\section{Aharonov--Bohm scattering from a half-flux seam}

A real electronic eigenvector changes sign when the nuclei are carried once around a conical intersection. We show that this sign change scatters nuclei even when they move on a flat potential, derive the cross section, and prove that the wave function vanishes on the ray behind the intersection.

\subsection{Premises and conventions}

The nuclear motion is represented by a particle of mass $M$. The seam of intersection is the $z$ axis. Nothing depends on $z$, and the momentum along the seam is taken to be zero, so the motion is planar, with $x=r\cos\theta$ and $y=r\sin\theta$. The time dependence is $e^{-iEt/\hbar}$. A beam of energy $E=\hbar^2k^2/2M$ arrives from $x\to-\infty$. The angle $\theta$, taken between $0$ and $2\pi$, is therefore the scattering angle: $\theta=0$ is the forward ray and $\theta=\pi$ is the backward direction. We write $\rho=kr$. The model is defined by four premises.

\begin{enumerate}
\item Two electronic states take part. In an orthonormal basis that does not depend on the nuclear position, their Hamiltonian is
\begin{equation}
H_{\mathrm{el}}=W(r)\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\kappa r\begin{pmatrix}\cos\theta&\sin\theta\\ \sin\theta&-\cos\theta\end{pmatrix},
\qquad \kappa>0 .
\label{eq:hel}
\end{equation}
\item The motion is confined to the lower adiabatic state. The Schr\"odinger equation is projected on that state, and the coupling to the upper state is dropped.
\item The surface is flat: $W(r)$ is assumed to be such that the scalar potential of the projected equation, including the diagonal correction, vanishes for $r>0$.
\item The total wave function is single-valued and remains bounded as $r\to0$.
\end{enumerate}

\subsection{From the sign change to a flux}

The eigenvalues of \eqref{eq:hel} are $W\pm\kappa r$. Multiplication by the matrix shows that the lower and upper eigenvectors are, respectively,
\begin{equation}
u=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix},
\qquad
v=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix}.
\end{equation}
Both change sign when $\theta$ increases by $2\pi$. By the second premise the total wave function is $\Psi=\chi u$, and by the fourth the nuclear factor $\chi$ has to change sign as well. We also use a single-valued nuclear factor $\psi$, defined by
\begin{equation}
\Psi=\chi\,u=\psi\,e^{i(\theta-\pi)/2}u,
\qquad
\chi=e^{i(\theta-\pi)/2}\psi .
\label{eq:gauge}
\end{equation}
The probability density is $\Psi^\dagger\Psi=|\chi|^2=|\psi|^2$ in either description.

The vector $u$ does not depend on $r$, and its angular derivatives are $\partial_\theta u=-v/2$ and $\partial_\theta^2u=-u/4$. Since $u$ and $v$ are orthonormal, the angular part of the kinetic energy projects to
\begin{equation}
-u^\dagger\partial_\theta^2(\chi u)=-\partial_\theta^2\chi+\tfrac14\chi
=e^{i(\theta-\pi)/2}\Big[\big(-i\partial_\theta+\tfrac12\big)^2+\tfrac14\Big]\psi .
\end{equation}
The projected Schr\"odinger equation is then
\begin{equation}
\frac{\hbar^2}{2M}\Big[-\frac1r\,\partial_r\,r\,\partial_r+\frac{(-i\partial_\theta+\alpha)^2}{r^2}\Big]\psi+V\psi=E\psi,
\label{eq:schr}
\end{equation}
with
\begin{equation}
\alpha=\frac12,\qquad V(r)=W(r)-\kappa r+\frac{\hbar^2}{8Mr^2}.
\end{equation}
The last term of $V$ is the diagonal correction, and the third premise sets $V=0$. What remains is free motion with the kinetic momentum $\hbar(-i\nabla+\mathbf A)$, where $\mathbf A=\alpha\,\mathbf e_\theta/r$. This vector potential has zero curl for $r>0$ and circulation $2\pi\alpha$ around the seam, so it describes a line carrying $\alpha$ flux quanta. The associated probability current is
\begin{equation}
\mathbf j=\frac{\hbar}{M}\,\mathrm{Re}\big[\psi^*(-i\nabla+\mathbf A)\psi\big].
\label{eq:current}
\end{equation}

We solve \eqref{eq:schr} for general $\alpha$ and specialise afterwards. If $\psi$ is a solution for $\alpha$, then $e^{-i\theta}\psi$ is a solution for $\alpha+1$ with the same density and current. Integer $\alpha$ is thus equivalent to free motion, and it suffices to treat $0<\alpha<1$.

\subsection{Partial waves}

Single-valuedness allows the angular factors $e^{im\theta}$ with integer $m$. Inserting $\psi=R(\rho)e^{im\theta}$ in \eqref{eq:schr} with $V=0$ gives Bessel's equation,
\begin{equation}
\rho^2R''+\rho R'+(\rho^2-\nu^2)R=0,\qquad \nu=|m+\alpha| .
\end{equation}
Its solutions are $J_\nu(\rho)$ and $Y_\nu(\rho)$. The second grows as $\rho^{-\nu}$ at the origin and is excluded by the fourth premise. For $m=0$ and $m=-1$ we have $\nu<1$, and $Y_\nu$ is square integrable near the origin, so in these two channels boundedness is a stronger condition than normalisability.

At fixed order and large argument,
\begin{equation}
J_\nu(\rho)\simeq\frac{1}{\sqrt{2\pi\rho}}
\Big[e^{-i(\rho-\pi\nu/2-\pi/4)}+e^{i(\rho-\pi\nu/2-\pi/4)}\Big],
\label{eq:asym}
\end{equation}
where the first term is incoming and the second outgoing. The incoming part of $e^{-i\pi\nu/2}J_\nu$ is therefore independent of $\nu$. The Jacobi--Anger expansion of a plane wave can be written as
\begin{equation}
e^{i\rho\cos\theta}=\sum_{m=-\infty}^{\infty}e^{-i\pi|m|/2}J_{|m|}(\rho)\,e^{im(\theta-\pi)} .
\label{eq:plane}
\end{equation}
Requiring the same incoming wave as in \eqref{eq:plane} in every channel fixes all the coefficients:
\begin{equation}
\psi=\sum_{m=-\infty}^{\infty}e^{-i\pi|m+\alpha|/2}J_{|m+\alpha|}(\rho)\,e^{im(\theta-\pi)} .
\label{eq:series}
\end{equation}
The bound $|J_\nu(\rho)|\le(\rho/2)^\nu/\Gamma(\nu+1)$ shows that this series converges absolutely, and uniformly on bounded regions.

By \eqref{eq:asym}, each outgoing wave in \eqref{eq:series} differs from its counterpart in \eqref{eq:plane} by a factor $e^{2i\delta_m}$, with
\begin{equation}
\delta_m=\frac{\pi}{2}\big(|m|-|m+\alpha|\big)=
\begin{cases}-\pi\alpha/2,& m\ge0,\\ +\pi\alpha/2,& m\le-1.\end{cases}
\end{equation}
These phase shifts do not decrease with $|m|$, so a series built from the asymptotic forms would not converge. We therefore sum \eqref{eq:series} at finite $\rho$ and let $\rho$ become large afterwards.

\subsection{Summation and cross section}

Schl\"afli's integral for the modified Bessel function $I_\nu(-i\rho)=e^{-i\pi\nu/2}J_\nu(\rho)$ reads, for $\nu>0$ and $\rho>0$,
\begin{equation}
e^{-i\pi\nu/2}J_\nu(\rho)=\frac1\pi\int_0^\pi e^{-i\rho\cos t}\cos\nu t\,dt
-\frac{\sin\pi\nu}{\pi}\int_0^\infty e^{i\rho\cosh t-\nu t}\,dt .
\label{eq:schlafli}
\end{equation}
Its two terms split the wave function into two parts, $\psi=\psi_{\mathrm{in}}+\psi_{\mathrm{sc}}$.

Because the cosine is even, the first term with $\nu=|m+\alpha|$ equals
\begin{equation}
\frac{1}{2\pi}\int_{-\pi}^{\pi}e^{-i\rho\cos t-i\alpha t}\,e^{-imt}\,dt .
\end{equation}
This is the $m$th Fourier coefficient of the function $e^{-i\rho\cos t-i\alpha t}$, which is smooth on $-\pi<t<\pi$. By Dirichlet's theorem, the sum over $m$ in \eqref{eq:series} reproduces that function at $t=\theta-\pi$. Hence, for $0<\theta<2\pi$,
\begin{equation}
\psi_{\mathrm{in}}=e^{i\rho\cos\theta}\,e^{-i\alpha(\theta-\pi)} .
\label{eq:in}
\end{equation}
The gradient of the second phase cancels $\mathbf A$ in \eqref{eq:current}. Thus $\psi_{\mathrm{in}}$ has unit density and carries the uniform current $(\hbar k/M)\,\mathbf e_x$, as the incident beam should.

For the second term of \eqref{eq:schlafli} we use $e^{im(\theta-\pi)}=(-1)^me^{im\theta}$, together with $\sin\pi\nu=(-1)^m\sin\pi\alpha$ for $m\ge0$ and $\sin\pi\nu=-(-1)^m\sin\pi\alpha$ for $m\le-1$. Two geometric series appear under the integral:
\begin{equation}
\sum_{m\ge0}e^{im\theta-(m+\alpha)t}-\sum_{m\le-1}e^{im\theta+(m+\alpha)t}=g(t)+g(-t),
\qquad
g(t)=\frac{e^{-\alpha t}}{1-e^{i\theta-t}} .
\end{equation}
At fixed $\theta$ between $0$ and $2\pi$ the denominator of $g$ has no zero for real $t$, and $g$ decays exponentially in both directions because $0<\alpha<1$. The partial sums are bounded by $2|g(t)|+2|g(-t)|$, so dominated convergence permits summation under the integral. Combining the two terms into one integral over the whole axis gives
\begin{equation}
\psi_{\mathrm{sc}}=-\frac{\sin\pi\alpha}{\pi}\int_{-\infty}^{\infty}e^{i\rho\cosh t}\,g(t)\,dt .
\label{eq:sc}
\end{equation}

The phase $\rho\cosh t$ has a single stationary point, at $t=0$, where $\cosh t\simeq1+t^2/2$. The function $g$ is smooth, so for $\rho\to\infty$ at fixed $\theta$ the method of stationary phase gives the value $\sqrt{2\pi/\rho}\,e^{i\rho+i\pi/4}g(0)$ for the integral. Here
\begin{equation}
g(0)=\frac{1}{1-e^{i\theta}}=\frac{e^{-i(\theta-\pi)/2}}{2\sin(\theta/2)} .
\end{equation}
The scattered part is therefore an outgoing cylindrical wave,
\begin{equation}
\psi_{\mathrm{sc}}\simeq f(\theta)\,\frac{e^{ikr}}{\sqrt r},
\qquad
f(\theta)=-\frac{e^{i\pi/4}\sin\pi\alpha}{\sqrt{2\pi k}}\;\frac{e^{-i(\theta-\pi)/2}}{\sin(\theta/2)} .
\label{eq:amp}
\end{equation}

Since $\mathbf A$ has no radial component, this wave carries the flux $(\hbar k/M)|f|^2\,d\theta$ through the arc $r\,d\theta$. The differential cross section is that flux divided by the incident current density and by $d\theta$:
\begin{equation}
\frac{d\sigma}{d\theta}=|f(\theta)|^2=\frac{\sin^2\pi\alpha}{2\pi k\,\sin^2(\theta/2)} .
\label{eq:cross}
\end{equation}
It has the dimension of a length, being a cross section per unit length of seam. It is periodic in $\alpha$, vanishes for integer $\alpha$, and is largest at the molecular value $\alpha=1/2$, where
\begin{equation}
\boxed{\;\frac{d\sigma}{d\theta}=\frac{1}{2\pi k\,\sin^2(\theta/2)}\;}
\label{eq:half}
\end{equation}
With $V=0$ and $\alpha=0$ there would be no scattering, so the whole of \eqref{eq:half} is due to the geometric phase.

Integrating \eqref{eq:half} outside a forward wedge of half-angle $\theta_0$ gives $2\cot(\theta_0/2)/(\pi k)$, which diverges as $\theta_0\to0$. The momentum-transfer cross section is finite, because its weight $1-\cos\theta=2\sin^2(\theta/2)$ cancels the angular denominator:
\begin{equation}
\sigma_{\mathrm{tr}}=\int_0^{2\pi}(1-\cos\theta)\,\frac{d\sigma}{d\theta}\,d\theta=\frac2k .
\label{eq:transport}
\end{equation}

\subsection{The nodal line}

For $\alpha=1/2$ the channels $m=n$ and $m=-n-1$, with $n=0,1,2,\dots$, have the same order $\nu=n+\frac12$. In the function $\chi$ of \eqref{eq:gauge} their angular factors add to
\begin{equation}
2\cos\big[(n+\tfrac12)(\theta-\pi)\big]=2(-1)^n s_n,
\qquad s_n=\sin\big[(n+\tfrac12)\theta\big].
\end{equation}
Their common coefficient is $e^{-i\pi\nu/2}=e^{-i\pi/4}(-i)^n$, so \eqref{eq:series} becomes
\begin{equation}
\chi=2e^{-i\pi/4}S,\qquad S=\sum_{n=0}^{\infty}i^nJ_{n+1/2}(\rho)\,s_n .
\label{eq:paired}
\end{equation}
Every $s_n$ vanishes at $\theta=0$. Consequently
\begin{equation}
\Psi(r,\theta=0)=0\qquad\text{for all } r \text{ and all } k .
\label{eq:node}
\end{equation}
No large-distance approximation enters this result. It is a zero of the density, and so it does not depend on the phase chosen for the electronic state.

The node can be traced to two properties of \eqref{eq:paired}. The first is the sign change, $\chi(r,2\pi)=-\chi(r,0)$. The second is the reflection symmetry about the beam axis, $\chi(r,2\pi-\theta)=\chi(r,\theta)$, which gives $\chi(r,2\pi)=\chi(r,0)$. Together they force $\chi(r,0)=0$. A solution with this symmetry therefore keeps the node when a central potential $V(r)$ is restored in \eqref{eq:schr}.

\subsection{The wave function near the node}

The series \eqref{eq:paired} can be summed in closed form. We differentiate it term by term, use $2J_\nu'=J_{\nu-1}-J_{\nu+1}$, and shift the index in each of the two resulting sums:
\begin{equation}
\partial_\rho S=\frac i2\sum_{n=0}^{\infty}i^nJ_{n+1/2}\,(s_{n+1}+s_{n-1})
+\frac{s_0}{2}\big(J_{-1/2}+iJ_{1/2}\big).
\end{equation}
The term in $J_{-1/2}$ is left over from the shift, and the last term compensates for including $s_{-1}=-s_0$ in the sum. With $s_{n+1}+s_{n-1}=2s_n\cos\theta$ and $J_{-1/2}+iJ_{1/2}=\sqrt{2/(\pi\rho)}\,e^{i\rho}$ we obtain
\begin{equation}
\partial_\rho\chi-i\cos\theta\,\chi=e^{-i\pi/4}\sqrt{\frac{2}{\pi\rho}}\;e^{i\rho}\sin\frac\theta2 .
\end{equation}
We multiply by the integrating factor $e^{-i\rho\cos\theta}$ and integrate from $\rho=0$, where $\chi=0$. Substituting $t=\sqrt{2\rho'}\sin(\theta/2)$ for the integration variable $\rho'$ gives a Fresnel integral,
\begin{equation}
\chi=e^{ikx}\,\frac{2e^{-i\pi/4}}{\sqrt\pi}\int_0^w e^{it^2}dt,
\qquad
w=\sqrt{2kr}\,\sin\frac\theta2=\sqrt{k(r-x)} .
\label{eq:fresnel}
\end{equation}

This form shows where the asymptotic amplitude applies. The integral from $0$ to $\infty$ equals $\frac12\sqrt\pi\,e^{i\pi/4}$, and two integrations by parts give the tail:
\begin{equation}
\int_w^\infty e^{it^2}dt=\frac{ie^{iw^2}}{2w}+\frac{e^{iw^2}}{4w^3}-\frac34\int_w^\infty\frac{e^{it^2}}{t^4}\,dt .
\end{equation}
Each of the last two terms has modulus at most $1/(4w^3)$. Since $kx+w^2=kr$, it follows that
\begin{equation}
\chi=e^{ikx}-\frac{e^{i\pi/4}\,e^{ikr}}{\sqrt{2\pi kr}\,\sin(\theta/2)}\,(1+\epsilon),
\qquad |\epsilon|\le\frac{1}{w^2} .
\label{eq:bound}
\end{equation}
After the phase factor in \eqref{eq:gauge} is taken into account, this reproduces \eqref{eq:amp} for $\alpha=1/2$. Within the four premises, the cross section \eqref{eq:half} thus describes the scattered wave wherever $2kr\sin^2(\theta/2)\gg1$. On the forward ray $w=0$ at every distance, so this condition is not met there, and the divergence of \eqref{eq:half} is compatible with the node \eqref{eq:node}.

The density depends on position through the single variable $w$:
\begin{equation}
P(w)=|\chi|^2=\frac4\pi\left|\int_0^w e^{it^2}dt\right|^2,
\qquad
\frac{dP}{dw}=\frac8\pi\int_0^w\cos(w^2-t^2)\,dt .
\end{equation}
It starts as $4w^2/\pi$, increases at least until $w^2=\pi/2$, since the cosine is positive up to that point, and tends to $1$ for large $w$. Numerical solution of $P=1/2$ on the rising part gives $w_h=0.631$. A curve of constant $w$ is the parabola $r=x+w^2/k$, or $y^2=2xw^2/k+w^4/k^2$. At a distance $L$ behind the seam, the trough around the node therefore has the full width at half the incident density
\begin{equation}
\Delta y=2\sqrt{\frac{2Lw_h^2}{k}+\frac{w_h^4}{k^2}} .
\label{eq:width}
\end{equation}
For $kL\gg1$ this width grows as $\sqrt L$, while the angle it subtends at the seam shrinks as $1/\sqrt L$.

\subsection{Numerical illustration}

Take the mass of a hydrogen atom, $M=1.008$~amu, and the energy $E=0.1$~eV. The surface is the assumed flat one, so the following values belong to the model and contain neither $\kappa$ nor $W$. The wave number is $k=\sqrt{2ME}/\hbar=6.94$~\AA$^{-1}$, which corresponds to a de Broglie wavelength of 0.905~\AA. We choose an observation distance $L=5$~\AA, for which $kL=34.7$. The table lists the cross section \eqref{eq:half} and the bound \eqref{eq:bound} on the relative error of the asymptotic scattered wave at $r=L$.

\begin{center}
\begin{tabular}{ccc}
\hline
$\theta$ & $d\sigma/d\theta$ (\AA\ per radian) & $1/w^2$ at $r=L$ (percent)\\
\hline
$\pi/3$ & 0.0917 & 5.76\\
$\pi/2$ & 0.0458 & 2.88\\
$\pi$ & 0.0229 & 1.44\\
\hline
\end{tabular}
\end{center}

The momentum-transfer cross section \eqref{eq:transport} is $\sigma_{\mathrm{tr}}=0.288$~\AA. At the distance $L$ behind the seam the density is zero on the beam axis, and by \eqref{eq:width} it stays below half its incident value across a width $\Delta y=1.52$~\AA, or 1.68 de Broglie wavelengths.

The trough around the node widens with distance but does not fill in: the density rises from zero on the axis to half its incident value at $y=0.759$~\AA\ for $x=L$, and about twice as far out, at $y=1.52$~\AA, for $x=4L$. The figure shows these two profiles of $|\chi|^2$, calculated from \eqref{eq:fresnel} with $k=6.94$~\AA$^{-1}$ and $L=5$~\AA, for $y\ge0$ only, since the density is even in $y$. Outside the trough the incident and scattered waves interfere, and the density oscillates about its incident value of $1$.

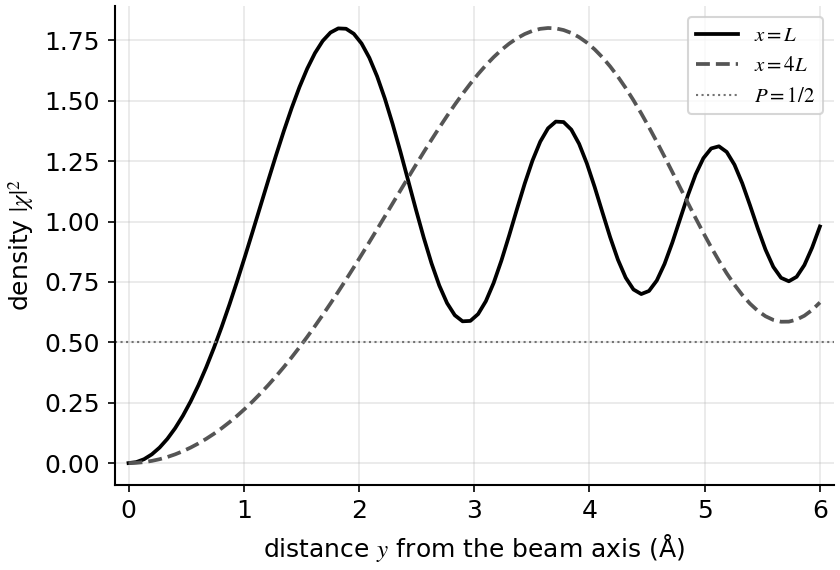

